# Why one hole has several masses

In a semiconductor, a missing electron behaves like a positive particle, a hole. Its effective mass tells engineers how it responds to forces and how many holes a crystal can hold at a given temperature. In the early 1950s, physicists began to measure such masses in germanium and silicon by cyclotron resonance: a cold crystal sits in a magnetic field, and microwaves are absorbed when their frequency matches that of the circling charges. When they turned the field relative to the crystal, the hole masses changed. The figure shows why, using a model of the heavier kind of hole in a cubic semiconductor, with masses in units of the free-electron mass $m_0$.

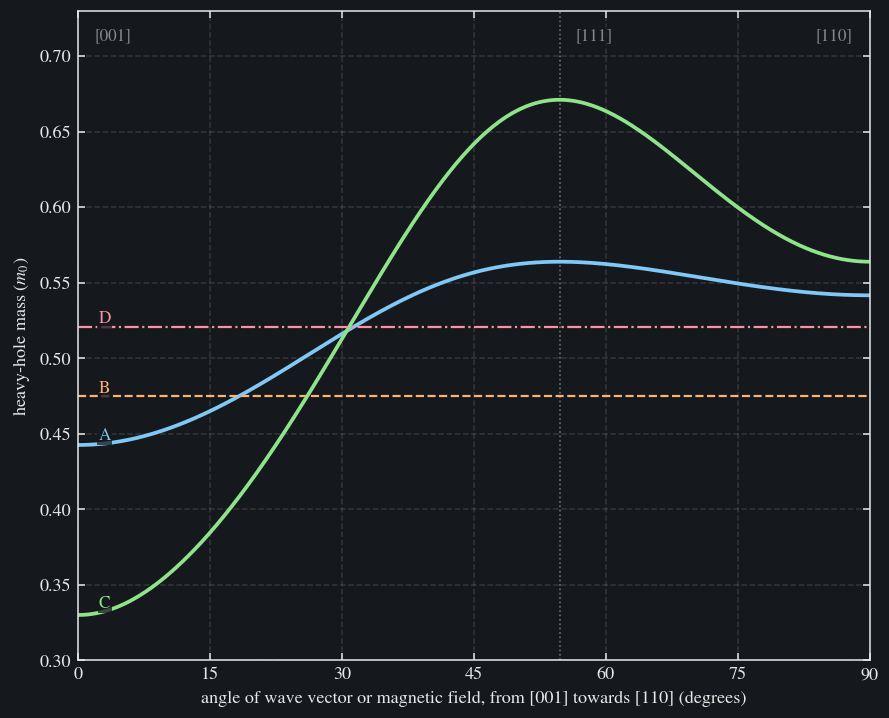

**A mass for each direction.** Start with the green curve, C. Near the top of the band, a hole with wave vector $k$ has energy $E=\hbar^2k^2/2m$, where $\hbar$ is the reduced Planck constant. The mass $m$ depends on where the wave vector points. Follow the curve from [001], a cube edge, to the dotted line at [111], the cube's body diagonal: the mass doubles. It then falls again towards [110], a face diagonal.

**A mass for each orbit.** A magnetic field leaves the part of the wave vector along it unchanged and drives the rest round. The blue curve, A, is for holes with no part along the field, whose wave vector sweeps through the full circle of directions perpendicular to it. Orbits close to this central one have almost the same mass, so together they set the resonance peak. The peak therefore measures an average of C around that circle. For A, the horizontal axis gives the direction of the field, not of the wave vector.

You can test this at the left edge. With the field along [001], the wave vector swings between cube edges and face diagonals, whose masses are the two ends of the green curve. Read both ends and take the midpoint. It lands within $0.01\,m_0$ of the point where the blue curve starts.

Now put the field along [111]. The blue curve peaks there, yet on the central orbit the wave vector never points along [111]: it circles at right angles to the field. Carry the height of the blue peak across to the right edge of the figure and see which curve it meets. It is the green one, at [110]. In this model, every direction perpendicular to [111] has the same mass as [110], so the average has nothing to smooth out. An experimenter who sets the field along the body diagonal reads off the mass along a face diagonal directly.

In the laboratory, the blue curve appears as a shift of the resonance. For a hole of charge $e$ in a field $B$, the angular frequency is $\omega=eB/m$. At a fixed microwave frequency, the field needed grows in proportion to $m$, so turning it from [001] to [111] means raising it by about a quarter. This holds for classical orbits; holes in the lowest quantum levels of a strong field depart from it.

**A mass for counting.** A device designer often asks a different question: how many states are available to holes? That number is proportional to $m^{3/2}$, and all directions contribute. The pink line, D, is the single mass that gives the right count for this band. It is flat because no direction is left to choose.

Using the [001] mass instead would give

$$\left(\frac{0.33}{0.52}\right)^{3/2}\approx 0.5,$$

so half of the heavy-hole states would be missing from the calculation.

**A mass for convenience.** The orange line, B, comes from a common simplification: the equations that heavy and light holes share are stripped of their directional part, which leaves a round band with one mass. Divide the height of B by that of D and raise the ratio to the power $3/2$. You should get about 0.87, an undercount of some 13%. Two effects of similar size are lost. On average, the directional part pushes the heavy and light bands further apart, which makes the heavy holes heavier still. And energy rises slowly along the heavy directions, so they hold more than an equal share of the states below any given energy.

So a table entry that says only "heavy-hole mass" is incomplete. For the energy along one direction, use C; for a resonance experiment, A; for counting states, D. B saves work, and its distance from D shows what that costs.

A run of the calculation behind this took 0.15 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
